\section*{Bias and variance of the exponential work average}

\subsection*{Premises and notation}

A pull moves a control parameter $\lambda$ from $0$ to $L$ along a fixed schedule and does work $W$ on a system at temperature $T$. We write $\beta=1/(k_BT)$, and angle brackets denote the average over the ensemble of pulls. Each pull starts from canonical equilibrium at $\lambda=0$. The dynamics is Hamiltonian, or Markovian with the canonical distribution stationary at each fixed $\lambda$. Under these conditions the Jarzynski equality holds,
\begin{equation}
\langle e^{-\beta W}\rangle=e^{-\beta\Delta F},
\label{eq:jar}
\end{equation}
where $\Delta F=F(L)-F(0)$ is the equilibrium free-energy difference. From $N$ independent pulls with works $W_1,\dots,W_N$ we form the estimator
\begin{equation}
\Delta F_N=-k_BT\ln\left(\frac1N\sum_{i=1}^N e^{-\beta W_i}\right).
\label{eq:est}
\end{equation}
Its bias is $B_N=\langle\Delta F_N\rangle-\Delta F$ and its variance is $S_N^2=\mathrm{var}(\Delta F_N)$. Both refer to repetitions of the whole set of $N$ pulls. The dissipated work, the weight of a pull and the variance of that weight are
\begin{equation}
W_{\mathrm{diss}}=W-\Delta F,\qquad X=e^{-\beta W_{\mathrm{diss}}},\qquad v=\mathrm{var}(X).
\end{equation}
We assume that $v>0$, that $\langle X^p\rangle$ is finite for every positive integer $p$, and that $\langle W_{\mathrm{diss}}^4\rangle$ is finite.

\subsection*{Problem 1. The sign of the bias}

Find the bias of a single pull. Show that the bias is positive for every $N$ and does not increase with $N$.

\paragraph{Solution.}
Equation~\eqref{eq:jar} says that $\langle X\rangle=1$. Taking the factor $e^{-\beta\Delta F}$ out of the sum in Eq.~\eqref{eq:est} gives
\begin{equation}
\Delta F_N-\Delta F=-k_BT\ln\bar X,\qquad \bar X=\frac1N\sum_{i=1}^N X_i .
\label{eq:err}
\end{equation}
For $N=1$ the logarithm undoes the exponential. The error is then $W_{\mathrm{diss}}$ itself, and $B_1=\langle W_{\mathrm{diss}}\rangle$.

The function $-\ln y$ is strictly convex, and $\bar X$ fluctuates because $v>0$. Jensen's inequality therefore gives $\langle-\ln\bar X\rangle>-\ln\langle\bar X\rangle=0$.

Next, the mean of $N+1$ weights equals the average of the $N+1$ means obtained by leaving out one weight at a time. By convexity, its negative logarithm is at most the average of their negative logarithms. Each of those means is distributed like an $N$-sample mean, so averaging gives $B_{N+1}\le B_N$. Together,
\begin{equation}
0<B_{N+1}\le B_N\le B_1=\langle W_{\mathrm{diss}}\rangle .
\label{eq:bound}
\end{equation}
On average the estimator lies above $\Delta F$, by no more than the mean dissipated work.

\subsection*{Problem 2. Fluctuations of the mean weight}

Let $\delta=\bar X-1$ and $\mu_p=\langle(X-1)^p\rangle$, so that $\mu_2=v$. Find the first four moments of $\delta$ and the order in $1/N$ of the higher ones.

\paragraph{Solution.}
Expand $\delta^p=N^{-p}\left[\sum_i(X_i-1)\right]^p$ into products of $p$ factors. The pulls are independent and each factor has zero mean, so a product averages to zero if any index occurs just once.

For $p=2$ and $p=3$ the surviving products have all indices equal, and there are $N$ of them. For $p=4$ there are $N$ products with four equal indices and $3N(N-1)$ products with two distinct pairs. Hence $\langle\delta\rangle=0$ and
\begin{equation}
\langle\delta^2\rangle=\frac{v}{N},\qquad
\langle\delta^3\rangle=\frac{\mu_3}{N^2},\qquad
\langle\delta^4\rangle=\frac{3v^2}{N^2}+\frac{\mu_4-3v^2}{N^3}.
\label{eq:mom}
\end{equation}
In general a surviving product contains at most $p/2$ distinct indices. The moments $\langle\delta^{2m-1}\rangle$ and $\langle\delta^{2m}\rangle$ are thus both $O(N^{-m})$. In particular, the fifth and sixth moments are $O(N^{-3})$.

\subsection*{Problem 3. Bias and variance for large samples}

For a fixed work distribution, expand $B_N$ and $S_N^2$ through order $N^{-2}$. Justify the use of a Taylor expansion, given that $\delta$ can lie outside its radius of convergence.

\paragraph{Solution.}
For $|\delta|\le1/2$, Taylor's theorem gives
\begin{equation}
-\ln(1+\delta)=-\delta+\frac{\delta^2}{2}-\frac{\delta^3}{3}+\frac{\delta^4}{4}-\frac{\delta^5}{5}+O(\delta^6),
\end{equation}
\begin{equation}
\ln^2(1+\delta)=\delta^2-\delta^3+\frac{11}{12}\delta^4-\frac56\delta^5+O(\delta^6).
\end{equation}
By Problem 2, the fifth-order terms and the remainders contribute $O(N^{-3})$ to the averages.

Now consider the samples with $|\delta|>1/2$. By Markov's inequality their probability is at most $4^m\langle\delta^{2m}\rangle=O(N^{-m})$ for every $m$. Since $\bar X$ lies between the smallest and the largest weight, $\langle\ln^4\bar X\rangle\le N\langle\ln^4X\rangle$, which is finite by our premises. The Cauchy--Schwarz inequality then shows that these samples contribute less than any power of $1/N$, both to the averages of the logarithms and to those of the polynomials.

We may therefore average the polynomials over all samples. With Eqs.~\eqref{eq:err} and \eqref{eq:mom},
\begin{equation}
\beta B_N=\frac{v}{2N}+\frac{1}{N^2}\left(\frac34v^2-\frac{\mu_3}{3}\right)+O(N^{-3}).
\label{eq:b2}
\end{equation}
The average of $\ln^2\bar X$ is $v/N+(11v^2/4-\mu_3)/N^2$ to the same order. Subtracting the squared mean, $v^2/(4N^2)$, leaves
\begin{equation}
\beta^2S_N^2=\frac{v}{N}+\frac{1}{N^2}\left(\frac52v^2-\mu_3\right)+O(N^{-3}).
\label{eq:s2}
\end{equation}
The leading terms are the large-sample result,
\begin{equation}
\boxed{\;B_N\simeq\frac{k_BT\,v}{2N}>0,\qquad S_N^2\simeq\frac{(k_BT)^2\,v}{N}\;}
\label{eq:main}
\end{equation}
A single property of the work distribution, $v$, sets both errors at this order. Their ratio is $B_N/S_N\simeq\frac12\sqrt{v/N}$, so the scatter dominates the bias as $N$ grows. Eliminating $v$ gives $B_N\simeq\beta S_N^2/2$: the size of the error bar fixes the leading bias.

\subsection*{Problem 4. Gaussian work}

Let $W$ be Gaussian with variance $\sigma^2$, and put $a=\beta\langle W_{\mathrm{diss}}\rangle$. Express $v$ and the $N^{-2}$ terms through $a$. Compare Eq.~\eqref{eq:main} at $N=1$ with Problem 1.

\paragraph{Solution.}
Completing the square in the Gaussian integral gives
\begin{equation}
\langle X^p\rangle=\exp\left(-pa+\tfrac12p^2\beta^2\sigma^2\right).
\end{equation}
The condition $\langle X\rangle=1$ ties the width to the mean,
\begin{equation}
\sigma^2=2k_BT\langle W_{\mathrm{diss}}\rangle ,
\label{eq:fdr}
\end{equation}
so that $\langle X^p\rangle=e^{p(p-1)a}$. All these moments are finite, as our premises require. The case $p=2$ gives
\begin{equation}
\boxed{\;v=e^{2\beta\langle W_{\mathrm{diss}}\rangle}-1\;}
\label{eq:v}
\end{equation}
The case $p=3$ gives $\langle X^3\rangle=(1+v)^3$, and hence $\mu_3=(1+v)^3-3(1+v)+2=v^2(v+3)$. Inserting this in Eqs.~\eqref{eq:b2} and \eqref{eq:s2},
\begin{equation}
B_N=\frac{k_BT\,v}{2N}\left[1-r_B+O(N^{-2})\right],\qquad r_B=\frac{v(3+4v)}{6N},
\label{eq:rb}
\end{equation}
\begin{equation}
S_N^2=\frac{(k_BT)^2v}{N}\left[1-r_S+O(N^{-2})\right],\qquad r_S=\frac{v(1+2v)}{2N}.
\label{eq:rs}
\end{equation}
Both corrections lower the leading values. They are small when $N$ is large compared with both $v$ and $v^2$.

At $N=1$, Eq.~\eqref{eq:main} would give the bias $k_BT(e^{2a}-1)/2$. This exceeds the true value $\langle W_{\mathrm{diss}}\rangle=k_BT\,a$, because $e^{2a}-1>2a$ for $a>0$. The ratio of the two tends to one as $a\to0$.

\subsection*{Problem 5. A check at finite sample size}

Write $B_N$ and $S_N^2$ as integrals that hold for every $N$, using the function $\phi(s)=\langle e^{-sX}\rangle$.

\paragraph{Solution.}
For $y>0$ and $\epsilon>0$, the integral that defines the gamma function gives
\begin{equation}
\int_0^\infty\frac{t^\epsilon}{\Gamma(1+\epsilon)}\left(e^{-ty}-e^{-t}\right)\frac{dt}{t}=\frac{y^{-\epsilon}-1}{\epsilon}.
\end{equation}
On the left, $t^\epsilon/\Gamma(1+\epsilon)=1+\epsilon(\ln t+\gamma_E)+O(\epsilon^2)$, where $\gamma_E$ is Euler's constant. The right side is $-\ln y+\frac12\epsilon\ln^2y+O(\epsilon^2)$. Matching powers of $\epsilon$ yields one integral for $-\ln y$ and one for $\ln^2y$.

Set $y=\bar X$ and average. The integrals of the absolute values are bounded by a constant times $1+\ln^2y$, so Fubini's theorem lets us average under the integral sign. Independence gives $\langle e^{-t\bar X}\rangle=\phi(t/N)^N$. With $G(t)=\phi(t/N)^N-e^{-t}$,
\begin{equation}
\beta B_N=\int_0^\infty G(t)\,\frac{dt}{t},
\label{eq:bint}
\end{equation}
\begin{equation}
\beta^2S_N^2=2\int_0^\infty(\ln t+\gamma_E)\,G(t)\,\frac{dt}{t}-(\beta B_N)^2 .
\label{eq:sint}
\end{equation}
For Gaussian work, Eq.~\eqref{eq:fdr} lets us write $X=e^{-a+q\sqrt{2a}}$ with a standard normal variable $q$, so that
\begin{equation}
\phi(s)=\int_{-\infty}^{\infty}\exp\left(-\frac{q^2}{2}-s\,e^{-a+q\sqrt{2a}}\right)\frac{dq}{\sqrt{2\pi}} .
\end{equation}
Numerical quadrature now gives the bias and the variance from $a$ and $N$, without an expansion in $1/N$.

\subsection*{Problem 6. A model of the pull}

Model a CO molecule above Cu(100) by one coordinate, its height $z$. Represent the attraction to the surface by a force of constant magnitude $f$ at all $z$. A spring of stiffness $\kappa$ has its anchor at $\lambda=ut$, which moves at speed $u$ for a time $\tau=L/u$. The state at $\lambda=L$ counts as detached. The energy and the overdamped Langevin equation are
\begin{equation}
U=fz+\frac{\kappa}{2}(z-\lambda)^2,\qquad \zeta\dot z=-\frac{\partial U}{\partial z}+\xi(t).
\end{equation}
Here $\zeta$ is the friction coefficient and $\xi$ is Gaussian white noise with zero mean and $\langle\xi(t)\xi(t')\rangle=2\zeta k_BT\,\delta_D(t-t')$, where $\delta_D$ is the Dirac delta function. Find $\Delta F$ and the distribution of the work.

\paragraph{Solution.}
With $x=z-\lambda+f/\kappa$ the energy becomes $U=\kappa x^2/2+f\lambda-f^2/(2\kappa)$. The Boltzmann integral over $x$ does not depend on $\lambda$, so $\Delta F=fL$. The work is
\begin{equation}
W=\int_0^\tau\left(\frac{\partial U}{\partial\lambda}\right)_{z}u\,dt=fL-\kappa u\int_0^\tau x\,dt ,
\end{equation}
and the last term, with its sign, is $W_{\mathrm{diss}}$.

The equation of motion becomes $\zeta\dot x=-\kappa x-\zeta u+\xi$. The canonical starting value of $x$ is Gaussian with zero mean and variance $k_BT/\kappa$. In terms of the relaxation time $t_r=\zeta/\kappa$, the solution of this linear equation has
\begin{equation}
\langle x(t)\rangle=-ut_r\left(1-e^{-t/t_r}\right),\qquad
\mathrm{cov}[x(t),x(t')]=\frac{k_BT}{\kappa}\,e^{-|t-t'|/t_r}.
\end{equation}
The work is linear in the Gaussian process $x(t)$ and is therefore Gaussian. Integrating the mean over time gives
\begin{equation}
\langle W_{\mathrm{diss}}\rangle=\zeta u^2\left[\tau-t_r\left(1-e^{-\tau/t_r}\right)\right].
\label{eq:wd}
\end{equation}
Integrating the covariance over both times and multiplying by $\kappa^2u^2$ gives $2k_BT$ times the same expression, in agreement with Eq.~\eqref{eq:fdr}. The force $f$ sets $\Delta F$ but drops out of $W_{\mathrm{diss}}$, and so it has no effect on the bias or the variance in this model.

\subsection*{Problem 7. Pulling CO off Cu(100)}

Take $N=1000$ independent pulls at $T=300$~K. The assumed model parameters are $f=1.2$~eV/nm, $L=0.5$~nm, $\kappa=5$~N/m and $t_r=0.4$~ps. The results that follow belong to this model and are not measured properties of CO on copper.

(a) Test Eq.~\eqref{eq:main} against Eqs.~\eqref{eq:bint} and \eqref{eq:sint} at the speeds $2$, $5$ and $20$~m/s.

(b) At $5$~m/s, find how many pulls give a standard deviation of $1$~meV, and state the errors of the $1000$ pulls at hand.

\paragraph{Solution.}
(a) The parameters give $k_BT=25.9$~meV, $\Delta F=600$~meV and $\zeta=\kappa t_r=2.00 \times 10^{-12}$~kg/s. Equation~\eqref{eq:wd} supplies the mean dissipated work, and Eq.~\eqref{eq:v} converts it to $v$.

\begin{center}
\begin{tabular}{lccc}
\hline
Speed $u$ (m/s) & $2$ & $5$ & $20$\\
\hline
Duration $\tau$ (ps) & $250$ & $100$ & $25$\\
$B_1=\langle W_{\mathrm{diss}}\rangle$ (meV) & $12.5$ & $31.1$ & $123$\\
$v$ & $1.62$ & $10.1$ & $1.34 \times 10^{4}$\\
$r_B$, Eq.~\eqref{eq:rb} & $0.00257$ & $0.0727$ & $1.20 \times 10^{5}$\\
$B_N$, Eq.~\eqref{eq:main} (meV) & $0.0210$ & $0.130$ & $173$\\
$B_N$, Eq.~\eqref{eq:bint} (meV) & $0.0209$ & $0.124$ & $6.59$\\
$S_N$, Eq.~\eqref{eq:main} (meV) & $1.04$ & $2.59$ & $94.6$\\
$S_N$, Eq.~\eqref{eq:sint} (meV) & $1.04$ & $2.51$ & $14.8$\\
\hline
\end{tabular}
\end{center}

At $2$~m/s the large-sample values agree with the integrals to better than 1 percent. At $5$~m/s they are too high by $5.1$ percent for the bias and $3.5$ percent for the standard deviation. At $20$~m/s the correction $r_B$ exceeds one, and the leading bias is larger than $\langle W_{\mathrm{diss}}\rangle$, in violation of Eq.~\eqref{eq:bound}. At that speed $1000$ pulls are too few for Eq.~\eqref{eq:main}, and the errors must be taken from the integrals.

The large-sample bias of Eq.~\eqref{eq:main} is compared in the figure with the three values from Eq.~\eqref{eq:bint} and with the bound $B_1=\langle W_{\mathrm{diss}}\rangle$, as a function of the pulling speed at $N=1000$, $T=300$~K and the model parameters above. The formula lies close to the integral at the two speeds to the left of the line $r_B=1$. It grows exponentially with the mean dissipated work and has crossed the bound by $20$~m/s, where the bias from the integral is still far below that bound.

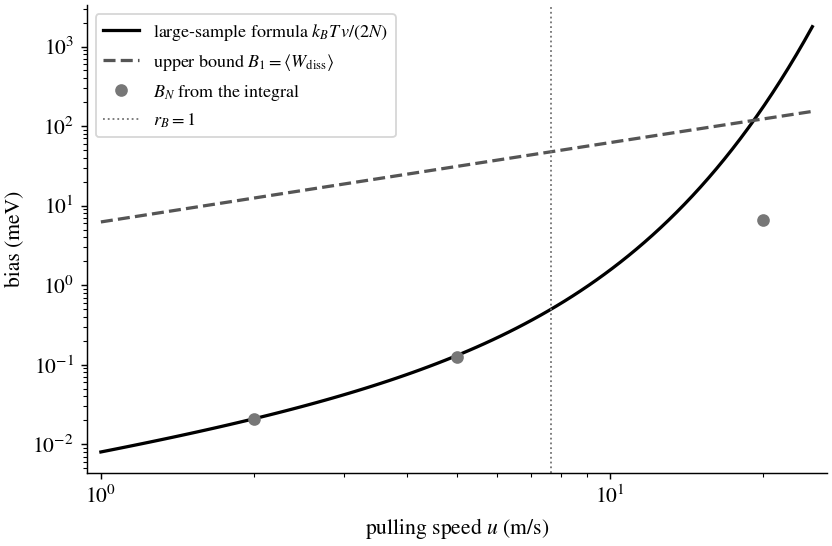

(b) Solving Eq.~\eqref{eq:main} for the sample size gives $N=v\,(k_BT/S_N)^2$. A standard deviation of $1$~meV thus needs about $6700$ pulls. At that size the relative correction to the variance in Eq.~\eqref{eq:rs} is $r_S=0.016$.

A single pull at $5$~m/s overestimates $\Delta F$ by $31.1$~meV on average, with a standard deviation of $40.1$~meV from Eq.~\eqref{eq:fdr}. For the exponential average of $1000$ pulls, the large-sample formulas give a bias of $0.130$~meV and a standard deviation of $2.59$~meV, against $0.124$~meV and $2.51$~meV from the integrals. By either route the bias is less than a tenth of the standard deviation, so scatter dominates the error in the model's detachment free energy of $600$~meV.